\section*{Eigenvalues from the algebraic Bethe ansatz, and their pairing limit}

\subsection*{1. Premises and conventions}

A chain has $N$ sites, each with a two-dimensional state space spanned by $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$. On site $i$ the operator $p_i^\dagger$ turns an up spin into a down spin, its adjoint $p_i$ turns it back, and $n_i=p_i^\dagger p_i$ counts the down spin. The reference state $|0\rangle$ has all spins up. Two further two-dimensional spaces, labelled $0$ and $0'$, are called auxiliary. Subscripts on an operator name the spaces on which it acts.

For a complex spectral parameter $u$ and a fixed complex $\eta$, the weights are
\begin{equation}
a(u)=\varphi(u+\eta),\qquad b(u)=\varphi(u),\qquad c=\varphi(\eta)\neq0 .
\end{equation}
We treat two cases together: the hyperbolic case $\varphi(u)=\sinh u$ and the rational case $\varphi(u)=u$. In both, $\varphi$ is odd and entire, has $\varphi'(0)=1$, and obeys
\begin{equation}\label{add}
\varphi(r+q)\,\varphi(s+q)=\varphi(r)\,\varphi(s)+\varphi(q)\,\varphi(r+s+q).
\end{equation}
In the rational case this follows by multiplying out. In the hyperbolic case the rule $2\sinh x\sinh y=\cosh(x+y)-\cosh(x-y)$ turns each side into $\frac12[\cosh(r+s+2q)-\cosh(r-s)]$.

The six-vertex $R$-matrix acts on two spins. In the basis ${\uparrow\uparrow},{\uparrow\downarrow},{\downarrow\uparrow},{\downarrow\downarrow}$ it is
\begin{equation}\label{R}
R(u)=\begin{pmatrix}a(u)&0&0&0\\0&b(u)&c&0\\0&c&b(u)&0\\0&0&0&a(u)\end{pmatrix}.
\end{equation}
It conserves the number of down spins and is unchanged when both spins are reversed. Give each site a complex number $\xi_i$, its inhomogeneity, and define the monodromy matrix
\begin{equation}\label{T}
T_0(u)=R_{0N}(u-\xi_N)\cdots R_{01}(u-\xi_1)
=\begin{pmatrix}A(u)&B(u)\\C(u)&D(u)\end{pmatrix}.
\end{equation}
The last form is a matrix in the auxiliary space, and its entries are operators on the chain. With a complex twist $z$ and $K=\mathrm{diag}(1,z)$, the transfer matrix is
\begin{equation}
t(u)=\mathrm{tr}_0\,[K_0T_0(u)]=A(u)+zD(u).
\end{equation}
We seek eigenvectors and eigenvalues of $t(u)$. The homogeneous periodic chain is the case $\xi_i=0$, $z=1$. In the pairing model the $\xi_i$ will carry the level energies and $z$ the coupling.

\subsection*{2. The Yang--Baxter equation}

The first step is to prove, on three spins,
\begin{equation}\label{YB}
R_{12}(x)R_{13}(x+y)R_{23}(y)=R_{23}(y)R_{13}(x+y)R_{12}(x).
\end{equation}

\paragraph{Predict.} Both sides are $8\times8$ matrices. Using the symmetries of $R$, how many scalar equations are left to check?

\paragraph{Answer.} Three are left. Conservation of down spins splits the space into blocks of sizes $1,3,3,1$, and spin reversal maps the last two blocks onto the first two. In the block without down spins each side is the same product of three numbers. In the block with one down spin, order the basis by the position of that spin. Write $a,b$ for the weights at $x$, then $a',b'$ for those at $x+y$, and $a'',b''$ for those at $y$. The left side is
\begin{equation}
\begin{split}
&\begin{pmatrix}b&c&0\\c&b&0\\0&0&a\end{pmatrix}
\begin{pmatrix}b'&0&c\\0&a'&0\\c&0&b'\end{pmatrix}
\begin{pmatrix}a''&0&0\\0&b''&c\\0&c&b''\end{pmatrix}\\
&\quad=\begin{pmatrix}bb'a''&c(bc+a'b'')&c(bb''+ca')\\
cb'a''&c^3+ba'b''&c(cb''+ba')\\
caa''&cab'&ab'b''\end{pmatrix}.
\end{split}
\end{equation}
Each factor is symmetric, so the right side of \eqref{YB} is the transpose of this product. The two sides agree if
\begin{equation}
b'a''=bc+a'b'',\qquad aa''=bb''+ca',\qquad ab'=cb''+ba'.
\end{equation}
These are \eqref{add} with $q=y$, $q=\eta$ and $q=x$ respectively, where $r$ and $s$ are the other two of $x,y,\eta$. This proves \eqref{YB}.

\subsection*{3. From one site to the chain}

Apply \eqref{YB} to the spaces $0,0',i$ with $x=u-v$ and $y=v-\xi_i$. It says that moving $R_{00'}(u-v)$ to the right through the pair $R_{0i}(u-\xi_i)R_{0'i}(v-\xi_i)$ reverses the order of that pair.

\paragraph{Predict.} What happens when $R_{00'}(u-v)$ is moved through the whole product $T_0(u)T_{0'}(v)$?

\paragraph{Answer.} The two monodromy matrices change places. For $i\neq l$ the factors $R_{0i}$ and $R_{0'l}$ share no space and commute, so the product can be regrouped into one pair for each site. We reverse the pairs one after another and regroup again:
\begin{equation}\label{RTT}
R_{00'}(u-v)\,T_0(u)\,T_{0'}(v)=T_{0'}(v)\,T_0(u)\,R_{00'}(u-v).
\end{equation}

The matrix $K_0K_{0'}$ equals $z$ raised to the number of down spins in the two auxiliary spaces, so it commutes with $R_{00'}$. Multiply \eqref{RTT} on the left by $K_0K_{0'}$ and on the right by $R_{00'}^{-1}$, and take the trace over both auxiliary spaces. The entries of $R_{00'}$ are numbers, so it can be moved cyclically under this trace, where it cancels its inverse. Hence
\begin{equation}\label{comm}
t(u)\,t(v)=t(v)\,t(u).
\end{equation}
The determinant $a^2(b^2-c^2)$ of $R$ vanishes at isolated values of $u-v$, and continuity extends \eqref{comm} to those values.

\subsection*{4. Exchange relations}

Equation \eqref{RTT} is a $4\times4$ array of operator identities. The entry of $T_0(u)T_{0'}(v)$ in row $\mu\mu'$ and column $\nu\nu'$ is $T_{\mu\nu}(u)T_{\mu'\nu'}(v)$, and the same entry of $T_{0'}(v)T_0(u)$ has these two factors in the opposite order. Take the entries with (row, column) equal to $({\uparrow\uparrow},{\downarrow\downarrow})$, $({\uparrow\uparrow},{\downarrow\uparrow})$ and $({\downarrow\uparrow},{\downarrow\downarrow})$. With $a$ and $b$ evaluated at $u-v$, they read
\begin{equation}
\begin{aligned}
a\,B(u)B(v)&=a\,B(v)B(u),\\
a\,B(u)A(v)&=b\,A(v)B(u)+c\,B(v)A(u),\\
b\,D(u)B(v)+c\,B(u)D(v)&=a\,B(v)D(u).
\end{aligned}
\end{equation}
The first line shows that the operators $B$ commute with each other, by continuity also at the zeros of $a$. Define
\begin{equation}
f(x)=\frac{a(x)}{b(x)},\qquad h(x)=\frac{c}{b(x)}=-h(-x).
\end{equation}

\paragraph{Predict.} Solve the other two lines for $A(u)B(v)$ and $D(u)B(v)$. Do $f$ and $h$ have the same argument in both results?

\paragraph{Answer.} The arguments are opposite, because $u$ and $v$ must be interchanged in the second line and left as they are in the third. For $b(u-v)\neq0$,
\begin{equation}\label{AB}
A(u)B(v)=f(v-u)\,B(v)A(u)-h(v-u)\,B(u)A(v),
\end{equation}
\begin{equation}\label{DB}
D(u)B(v)=f(u-v)\,B(v)D(u)-h(u-v)\,B(u)D(v).
\end{equation}
In the first term of each relation the operators keep their arguments, and in the second they exchange them.

\subsection*{5. The reference state}

As a matrix in the auxiliary space, \eqref{R} is
\begin{equation}\label{block}
R_{0i}=\begin{pmatrix}a(1-n_i)+b\,n_i&c\,p_i^\dagger\\c\,p_i&b(1-n_i)+a\,n_i\end{pmatrix}.
\end{equation}

\paragraph{Predict.} Which entry annihilates an up spin, and what follows for $A(u)|0\rangle$ and $D(u)|0\rangle$?

\paragraph{Answer.} The lower left entry does. Each factor of \eqref{T} acts on its own site, so on $|0\rangle$ the monodromy matrix is a product of upper triangular matrices. The diagonal entries of such a product are the products of the diagonal entries. Therefore $C(u)|0\rangle=0$, $A(u)|0\rangle=\alpha(u)|0\rangle$ and $D(u)|0\rangle=\delta(u)|0\rangle$, with
\begin{equation}
\alpha(u)=\prod_{i=1}^N a(u-\xi_i),\qquad \delta(u)=\prod_{i=1}^N b(u-\xi_i).
\end{equation}

The entry $B$ takes the auxiliary spin from down to up. Since $T_0$ conserves the total number of down spins, $B$ adds one down spin to the chain. Our trial state with $M$ down spins is
\begin{equation}
\Psi=\prod_{j=1}^M B(v_j)\,|0\rangle .
\end{equation}
We require the complex numbers $v_j$, called rapidities, to satisfy $b(v_j-v_k)\neq0$ for $j\neq k$. For the moment we also take $b(u-v_j)\neq0$.

\subsection*{6. Moving $A$ and $D$ through the trial state}

\paragraph{Predict.} For $M=1$, apply $t(u)$ to $B(v)|0\rangle$. Which condition on $v$ removes the term proportional to $B(u)|0\rangle$?

\paragraph{Answer.} Equations \eqref{AB} and \eqref{DB}, with $h$ odd, give
\begin{equation}
\begin{split}
t(u)B(v)|0\rangle={}&[\alpha(u)f(v-u)+z\,\delta(u)f(u-v)]\,B(v)|0\rangle\\
&+h(u-v)\,[\alpha(v)-z\,\delta(v)]\,B(u)|0\rangle .
\end{split}
\end{equation}
The condition is $\alpha(v)=z\,\delta(v)$. It does not contain $u$, so one choice of $v$ serves for the whole family $t(u)$.

For general $M$, let $\Psi_j(u)$ be the trial state with $B(v_j)$ replaced by $B(u)$. We claim that
\begin{equation}\label{Aoff}
\begin{split}
A(u)\Psi&=\alpha(u)\prod_j f(v_j-u)\,\Psi-\sum_j h(v_j-u)\,X_j\,\Psi_j(u),\\
X_j&=\alpha(v_j)\prod_{k\neq j}f(v_k-v_j).
\end{split}
\end{equation}
For $M=1$ this is \eqref{AB} applied to $|0\rangle$. Suppose that it holds for $M$ rapidities, and add one more, $w$. By \eqref{AB},
\begin{equation}
A(u)B(w)\Psi=f(w-u)\,B(w)A(u)\Psi-h(w-u)\,B(u)A(w)\Psi .
\end{equation}
Insert \eqref{Aoff} for both $A(u)\Psi$ and $A(w)\Psi$. The part of $A(u)\Psi$ proportional to $\Psi$ supplies the first term of the claim, with the new factor $f(w-u)$. The part of $A(w)\Psi$ proportional to $\Psi$ supplies the term in which $w$ is replaced by $u$. Its coefficient is $-h(w-u)\alpha(w)\prod_k f(v_k-w)$, as claimed.

\paragraph{Predict.} The state in which an old rapidity $v_j$ is replaced by $u$ now arises twice. Which identity must $f$ and $h$ obey for the induction to close?

\paragraph{Answer.} Because the $B$ commute, the two contributions multiply the same vector. Their sum must reproduce the old coefficient with the extra factor $f(w-v_j)$. After removal of the common factor $-X_j$, and with $v=v_j$, the requirement is
\begin{equation}
f(w-u)\,h(v-u)-h(w-u)\,h(v-w)=h(v-u)\,f(w-v).
\end{equation}
Multiply by $\varphi(w-u)\varphi(v-u)\varphi(w-v)/c$ and use that $\varphi$ is odd. The requirement becomes
\begin{equation}
\varphi(w-u+\eta)\,\varphi(w-v)=\varphi(\eta)\,\varphi(u-v)+\varphi(w-u)\,\varphi(w-v+\eta),
\end{equation}
which is \eqref{add} with $r=\eta$, $s=u-v$ and $q=w-u$. This proves \eqref{Aoff}.

Relation \eqref{DB} differs from \eqref{AB} by the sign of the arguments of $f$ and $h$. The identity just proved also holds with $u,v,w$ replaced by their negatives, so the same induction gives
\begin{equation}\label{Doff}
\begin{split}
D(u)\Psi={}&\delta(u)\prod_j f(u-v_j)\,\Psi\\
&-\sum_j h(u-v_j)\,\delta(v_j)\prod_{k\neq j}f(v_j-v_k)\,\Psi_j(u).
\end{split}
\end{equation}

\subsection*{7. The eigenvalue and the Bethe equations}

Add $z$ times \eqref{Doff} to \eqref{Aoff}. Since $h$ is odd, the two sums combine:
\begin{equation}
t(u)\Psi=\Lambda(u)\Psi+\sum_j h(u-v_j)\,Y_j\,\Psi_j(u),
\end{equation}
where
\begin{equation}\label{Lam}
\Lambda(u)=\alpha(u)\prod_j f(v_j-u)+z\,\delta(u)\prod_j f(u-v_j),
\end{equation}
\begin{equation}
Y_j=\alpha(v_j)\prod_{k\neq j}f(v_k-v_j)-z\,\delta(v_j)\prod_{k\neq j}f(v_j-v_k).
\end{equation}
If every $Y_j$ vanishes and $\Psi\neq0$, then $\Psi$ is an eigenvector of $t(u)$ with eigenvalue $\Lambda(u)$.

\paragraph{Predict.} The entries of $t(u)$ are entire functions of $u$, yet each term of \eqref{Lam} has the denominator $b(u-v_j)$ up to sign. What becomes of the pole at $u=v_j$?

\paragraph{Answer.} At $u=v_j$ the residue of $f(u-v_j)$ is $c$, and that of $f(v_j-u)$ is $-c$. The residue of $\Lambda$ is therefore $-cY_j$, and the condition that removes $\Psi_j(u)$ also removes the pole. Moreover, $\Lambda(u)\Psi=t(u)\Psi$ has an entire right side, so the eigenvalue equation extends by continuity to all the excluded values of $u$.

To write $Y_j=0$ as a ratio, use $f(x)/f(-x)=\varphi(x+\eta)/\varphi(x-\eta)$. Where the denominators do not vanish, we obtain the Bethe equations
\begin{equation}\label{BE}
\prod_{i=1}^N\frac{\varphi(v_j-\xi_i+\eta)}{\varphi(v_j-\xi_i)}
=z\prod_{k\neq j}\frac{\varphi(v_j-v_k+\eta)}{\varphi(v_j-v_k-\eta)},\qquad j=1,\dots,M.
\end{equation}

\paragraph{Result for the homogeneous periodic chain.} Take $a(u)=\sinh(u+\eta)$, $b(u)=\sinh u$, $\xi_i=0$ and $z=1$. The state $\prod_jB(v_j)|0\rangle$ has the eigenvalue
\begin{equation}
\Lambda(u)=a(u)^N\prod_{j=1}^M\frac{a(v_j-u)}{b(v_j-u)}+b(u)^N\prod_{j=1}^M\frac{a(u-v_j)}{b(u-v_j)},
\end{equation}
provided that, for every $j$,
\begin{equation}
\left[\frac{a(v_j)}{b(v_j)}\right]^N=\prod_{k\neq j}\frac{\sinh(v_j-v_k+\eta)}{\sinh(v_j-v_k-\eta)} .
\end{equation}
The premises are that $\sinh\eta\neq0$, that the rapidities are finite and distinct modulo $\mathrm{i}\pi$, that no denominator in the last equation vanishes, and that the state is not the zero vector.

\subsection*{8. The quasi-classical limit}

The Richardson model has $N$ distinct one-electron energies $\varepsilon_i$, each belonging to two time-reversed states. We take the sector in which each level is empty or holds a pair, and identify empty with up and paired with down. Pair operators of different levels commute, because each is a product of two fermion operators, so they act as our $p_i^\dagger$ and $p_i$. With a coupling $g>0$, the Hamiltonian is
\begin{equation}\label{H}
H=\sum_i2\varepsilon_i\,n_i-g\sum_{i,l}p_i^\dagger p_l ,
\end{equation}
where the double sum includes $i=l$. It conserves the number $M$ of pairs.

Choose the rational case, in which $u$, $\eta$ and the rapidities can be energies. Then $R(u)=u+\eta P$, where $P$ exchanges the two spins. Set
\begin{equation}
\xi_i=2\varepsilon_i,\qquad z=1-\eta/g .
\end{equation}
The quasi-classical limit is $\eta\to0$ at fixed $\xi_i$ and $g$.

\paragraph{Predict.} Both sides of \eqref{BE} tend to $1$. Which equations for the limiting rapidities $E_j$ appear at first order in $\eta$?

\paragraph{Answer.} The left side is $1+\eta\sum_i(v_j-\xi_i)^{-1}+O(\eta^2)$. The right side is $1-\eta/g+2\eta\sum_{k\neq j}(v_j-v_k)^{-1}+O(\eta^2)$. Subtract the left from the right, divide by $\eta$, and let $\eta\to0$ with $v_j\to E_j$. This gives Richardson's equations
\begin{equation}\label{RE}
\Phi_j\equiv\sum_i\frac1{\xi_i-E_j}-\frac1g-\sum_{k\neq j}\frac2{E_k-E_j}=0 .
\end{equation}

We take a solution whose $E_j$ differ from each other and from every $\xi_i$, and whose Jacobian $J=\det(\partial\Phi_j/\partial E_k)$ is not zero. The difference of the two sides of \eqref{BE}, divided by $\eta$, is then analytic near $\eta=0$, $v_j=E_j$. By the implicit function theorem, \eqref{BE} has solutions $v_j(\eta)$ that tend to $E_j$.

For the state, divide each factor of \eqref{T} by $u-\xi_i$, so that it becomes $L_i(u)=1+\eta P_{0i}/(u-\xi_i)$. By \eqref{block}, the upper right entry of $P_{0i}$ is $p_i^\dagger$. Hence $B(u)/\delta(u)=\eta\sum_ip_i^\dagger/(u-\xi_i)+O(\eta^2)$, and $\Psi/\prod_j[\eta\,\delta(v_j)]$ tends to
\begin{equation}\label{chi}
\chi=\prod_{j=1}^M\left(\sum_i\frac{p_i^\dagger}{E_j-\xi_i}\right)|0\rangle .
\end{equation}
Our last premise is $\chi\neq0$.

\paragraph{Predict.} At which values of $u$ does one of the two terms in \eqref{Lam} drop out, and what is the transfer matrix there?

\paragraph{Answer.} At $u=\xi_i$ we have $\delta(\xi_i)=0$, and the factor for site $i$ becomes $R_{0i}(0)=\eta P_{0i}$. With every $L_l$ evaluated at $\xi_i$, define
\begin{equation}
Q_i=\frac{t(\xi_i)}{\eta\prod_{l\neq i}(\xi_i-\xi_l)}
=\mathrm{tr}_0\,[K_0L_N\cdots L_{i+1}P_{0i}L_{i-1}\cdots L_1].
\end{equation}
Here $K_0=1-\eta n_0/g$, where $n_0$ counts the auxiliary down spin. Moving an operator through $P_{0i}$ changes its label $0$ into $i$, and $\mathrm{tr}_0P_{0i}=1$. It follows that $\mathrm{tr}_0(n_0P_{0i})=n_i$ and that $\mathrm{tr}_0(P_{0l}P_{0i})=\mathrm{tr}_0(P_{0i}P_{0l})=P_{il}$. Therefore
\begin{equation}
Q_i=1+\eta\left[-\frac{n_i}g+\sum_{l\neq i}\frac{P_{il}}{\xi_i-\xi_l}\right]+O(\eta^2).
\end{equation}
By \eqref{Lam}, the eigenvalue of $Q_i$ on $\Psi$ is
\begin{equation}
\prod_{l\neq i}\left(1+\frac\eta{\xi_i-\xi_l}\right)\prod_j\left(1+\frac\eta{v_j-\xi_i}\right).
\end{equation}
Subtract $1$ from both operator and eigenvalue, divide by $\eta$, and take the limit on the rescaled state. Moving the sum over $l$ from the eigenvalue to the operator gives
\begin{equation}\label{G}
G_i\,\chi=\sum_j\frac1{E_j-\xi_i}\,\chi,\qquad
G_i=-\frac{n_i}g+\sum_{l\neq i}\frac{P_{il}-1}{\xi_i-\xi_l}.
\end{equation}

\subsection*{9. The pairing energy}

\paragraph{Predict.} The interaction in \eqref{H} has no energy denominators. Which linear combination of the $G_i$ cancels them?

\paragraph{Answer.} The combination is $\sum_i\xi_iG_i$, in which the terms $(i,l)$ and $(l,i)$ add up to $P_{il}-1$. Acting on the four states of two levels shows that
\begin{equation}
P_{il}-1=p_i^\dagger p_l+p_l^\dagger p_i-n_i-n_l+2n_in_l .
\end{equation}
Sum this over $i<l$ in the sector with $M$ pairs. The transfer terms give $\sum_{i,l}p_i^\dagger p_l-M$, the terms linear in $n$ give $-(N-1)M$, and the products give $M(M-1)$. Comparison with \eqref{H} yields
\begin{equation}\label{HG}
H=-g\sum_i\xi_iG_i-gM(N-M+1).
\end{equation}
Thus $\chi$ is an eigenvector of $H$. To find its energy, write $\xi_i/(E_j-\xi_i)=-1+E_j/(E_j-\xi_i)$ and use \eqref{RE} for the sum over $i$:
\begin{equation}
\begin{split}
\sum_{i,j}\frac{\xi_i}{E_j-\xi_i}
&=-NM+\sum_jE_j\left[-\frac1g+\sum_{k\neq j}\frac2{E_j-E_k}\right]\\
&=-NM-\frac1g\sum_jE_j+M(M-1).
\end{split}
\end{equation}
In the last step each unordered pair $j,k$ contributes $2$. By \eqref{G} this expression is the eigenvalue of $\sum_i\xi_iG_i$. The constants cancel when it is inserted in \eqref{HG}, leaving
\begin{equation}\label{E}
H\chi=\mathcal{E}\chi,\qquad \mathcal{E}=\sum_{j=1}^ME_j .
\end{equation}

\subsection*{10. A model aluminium nanograin}

We model the grain by equally spaced levels, with an assumed spacing $d=20$ meV and an assumed coupling $g=4$ meV. The Fermi energy is the zero of energy and is assumed to lie midway between two levels. We also assume that the pairing acts on the levels with $|\varepsilon_i|<k_B\Theta_D$, and we count the energy of these levels alone. For the Debye temperature of bulk aluminium we use the compiled value $\Theta_D=428$ K (listed by Wikipedia), so that $k_B\Theta_D=36.9$ meV. The results below rest on these assumptions and are the model's.

The window contains the levels $\pm d/2$ and $\pm3d/2$ and excludes $\pm5d/2$. Filling the two levels below the Fermi energy gives $N=4$, $M=2$ and $(\xi_1,\xi_2,\xi_3,\xi_4)=(-3d,-d,d,3d)$.

\paragraph{Predict.} In the configuration with levels $1$ and $2$ filled, the mean energy is $\xi_1+\xi_2-2g=-88.00$ meV. Does the ground state lie at this energy or below it?

\paragraph{Answer.} It lies below. The Hamiltonian moves pairs into the empty levels, so the filled configuration is not an eigenvector, and the variational inequality is strict.

To find the energy, define $F(E)=\sum_i(\xi_i-E)^{-1}-1/g$. Equations \eqref{RE} become $F(E_1)=2/(E_2-E_1)=-F(E_2)$. Eliminating $E_2$ leaves one equation in one unknown:
\begin{equation}
F(E_1)+F\!\left(E_1+\frac2{F(E_1)}\right)=0,\qquad E_2=E_1+\frac2{F(E_1)} .
\end{equation}
A numerical root is
\begin{equation}
E_1=-63.86\ \mathrm{meV},\qquad E_2=-25.18\ \mathrm{meV}.
\end{equation}
These values obey $E_1<\xi_1<E_2<\xi_2$, so they differ from each other and from every $\xi_i$. With $S_j=\sum_i(\xi_i-E_j)^{-2}$ and $W=2/(E_2-E_1)^2$, the Jacobian is $J=(S_1-W)(S_2-W)-W^2$. Its value is given by $Jd^4=397$, which is not zero.

By \eqref{chi}, the amplitude for pairs in the levels $i<l$ is
\begin{equation}
\chi_{il}=\frac1{(E_1-\xi_i)(E_2-\xi_l)}+\frac1{(E_1-\xi_l)(E_2-\xi_i)} .
\end{equation}
Here $\chi_{12}d^2=19.7$, so $\chi\neq0$ and all premises of the limit are met. The filled configuration has the probability $\chi_{12}^2/\sum_{i<l}\chi_{il}^2$, which is 98.1\%. Equation \eqref{E} gives
\begin{equation}
\mathcal{E}=E_1+E_2=-89.04\ \mathrm{meV}.
\end{equation}

To identify this state, write \eqref{H} in the six configurations of two pairs. The diagonal entries are $\xi_i+\xi_l-2g$. An off-diagonal entry is $-g$ if the two configurations share one level and zero if they share none. The lowest eigenvalue of this matrix is $-89.04$ meV, equal to $\mathcal{E}$. The Bethe state is therefore the ground state of the model grain in this sector, and it lies 1.04 meV below the mean energy of the filled configuration.

The plot below follows the two ground-state rapidities and their mean, the energy per pair $\mathcal{E}/2$, as the coupling varies at the fixed spacing $d=20$ meV; the vertical line marks the model grain, $g=4$ meV. As $g\to0$ they tend to the energies of the two filled levels, $E_1\to\xi_1=-60$ meV and $E_2\to\xi_2=-20$ meV. Over the range shown $E_1$ stays a little below $\xi_1$, while $E_2$ falls toward it and accounts for most of the decrease of $\mathcal{E}$ at the larger couplings.

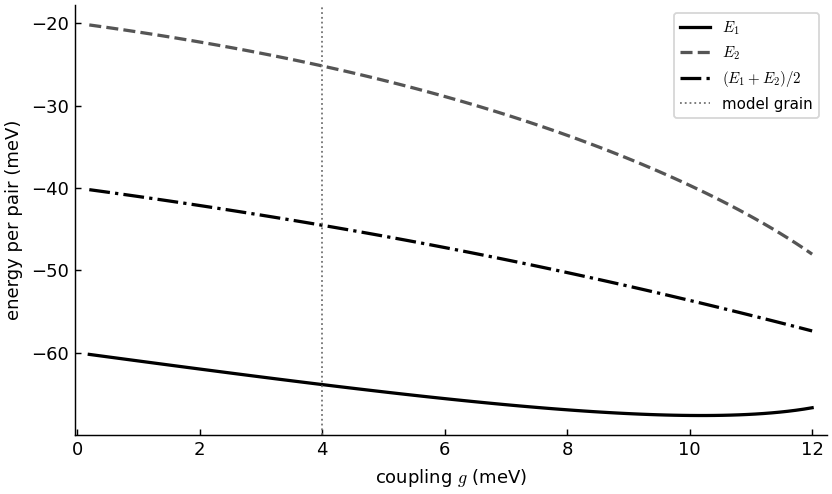

